## Appendix: Response of Karle-Hauptman determinants in a four-atom cell

**Result.** Let $\rho\ge 0$ be the density in a primitive cell, with $\int\rho\,dV>0$, and define

$$U(\mathbf h)=\frac{\int\rho\,e^{2\pi i\mathbf h\cdot\mathbf r}\,dV}{\int\rho\,dV},\qquad M_{ij}=U(\mathbf h_i-\mathbf h_j).$$

For any complex $c_i$, $\sum_{ij}c_ic_j^*M_{ij}$ is the $\rho$-weighted mean of $|\sum_i c_ie^{2\pi i\mathbf h_i\cdot\mathbf r}|^2$. Hence $M$ is positive semidefinite, and its determinant $D_n$ of order $n$ satisfies $D_n\ge0$. For the vectors $0,\mathbf k,\mathbf h$ this reads

$$|U(\mathbf h)-U(\mathbf k)U(\mathbf h-\mathbf k)|^2\le(1-|U(\mathbf k)|^2)(1-|U(\mathbf h-\mathbf k)|^2).$$

Let $S$ be the sum of the three squared moduli, $P\neq0$ the product of the moduli, and $\Phi=\varphi(\mathbf k)+\varphi(\mathbf h-\mathbf k)-\varphi(\mathbf h)$. Expanding gives

$$\cos\Phi\ge C=\frac{S-1}{2P}.$$

For $N$ point atoms with positive weights $w_a$, $\sum_a w_a=1$, one has $M=EWE^\dagger$, where $E_{ia}=e^{2\pi i\mathbf h_i\cdot\mathbf r_a}$ and $W=\mathrm{diag}(w_a)$. The rank is at most $N$, so $D_n=0$ for $n>N$, while

$$D_N=|\det E|^2\prod_a w_a.$$

**Model.** The black phosphorus primitive cell is modelled by four equal point atoms at $\pm(0,y,z)$ and $\pm(0,\tfrac12-y,\tfrac12+z)$, with assumed $y=0.1$ and $z=0.08$. Coordinates and indices refer to C-centred axes ($h+k$ even). The vectors are, in order, $0$, $(040)$, $(042)$, $(021)$, $(111)$; $D_n$ uses the first $n$.

**Question.** How do $D_4$, $D_5$ and $C$ respond when, separately,

1. one atom is made to scatter 2 times as strongly (assumed);
2. a fifth equal atom is added at the assumed site $(\tfrac12,0,0)$;
3. an assumed fraction $b$ of the density is spread uniformly, at fixed total?

**Reasoning.**

1. There are still four atoms, so $D_5$ stays zero. At fixed sum, a product of positive weights is largest when they are equal, so $D_4$ falls. For a scattering ratio $s$ the factor is $256s/(3+s)^4$.
2. The rank can now reach five. $D_5$ rises from zero to $|\det E|^2/5^5$ if $E$ is invertible.
3. A uniform density contributes to $U(0)$ alone. Every other $U$ is multiplied by $t=1-b$, so

$$C(t)=\frac{t^2S-1}{2t^3P},\qquad \frac{dC}{dt}=\frac{3-t^2S}{2t^4P}.$$

Moduli below 1 give $S<3$, so $C$ falls as $b$ grows.

**Calculation.** For change 3 take $\mathbf k=(040)$ and $\mathbf h-\mathbf k=(002)$. Then $U(040)=\cos8\pi y=-0.809$, $U(002)=\cos4\pi z=0.536$, and $U(042)$ is their product, −0.433.

| Change | Quantity | Before | After |
|---|---|---|---|
| 1 | $D_4$ | 0.0181 | 0.0148 |
| 1 | $D_5$ | 0 | 0 |
| 2 | $D_5$ | 0 | 0.0477 |
| 3, $b=0.1$ | $C$ | 0.345 | −0.311 |
| 3, $b=0.2$ | $C$ | 0.345 | −1.44 |

Substitution multiplies $D_4$ by 0.819. Inversion symmetry makes each $U$ real, so $\cos\Phi=\pm1$, and any $C>-1$ fixes $\cos\Phi=+1$. The smaller background leaves this conclusion intact; the larger one removes it. The change occurs at $C=-1$, that is

$$2(1-b)^3P+(1-b)^2S=1,$$

which gives $b=0.167$. Beyond this fraction the order-3 inequality no longer determines the triplet sign in the model.

$b$ is varied in the plot of the lower bound $C$ for $\mathbf k=(040)$ and $\mathbf h-\mathbf k=(002)$, with $y=0.1$ and $z=0.08$ held fixed. The bound falls ever more steeply as the uniform fraction grows, and it crosses $C=-1$ at $b=0.167$.

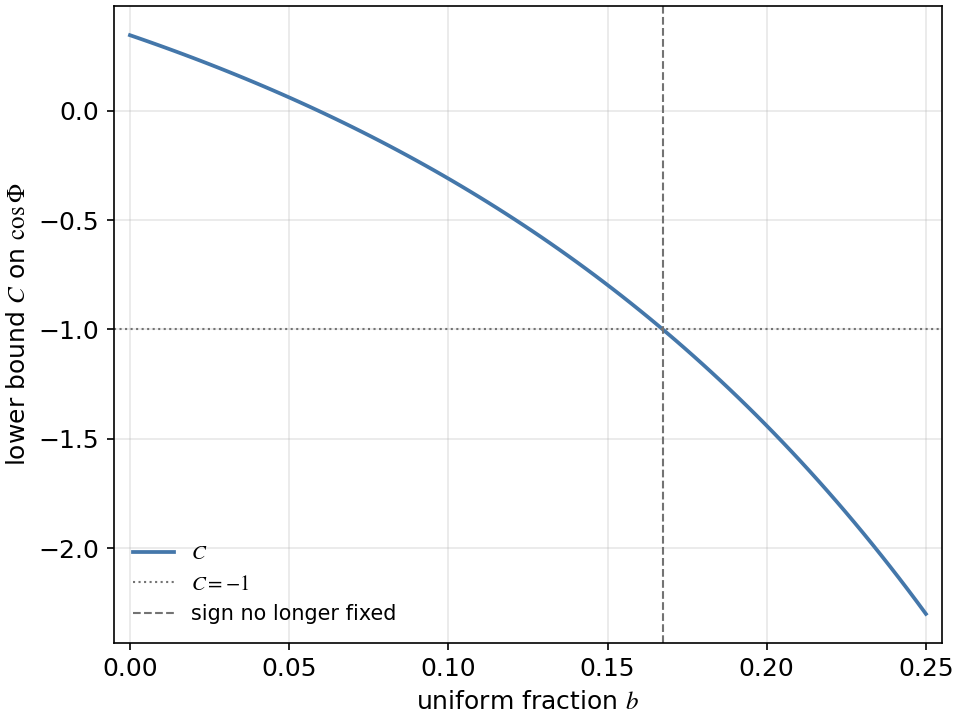

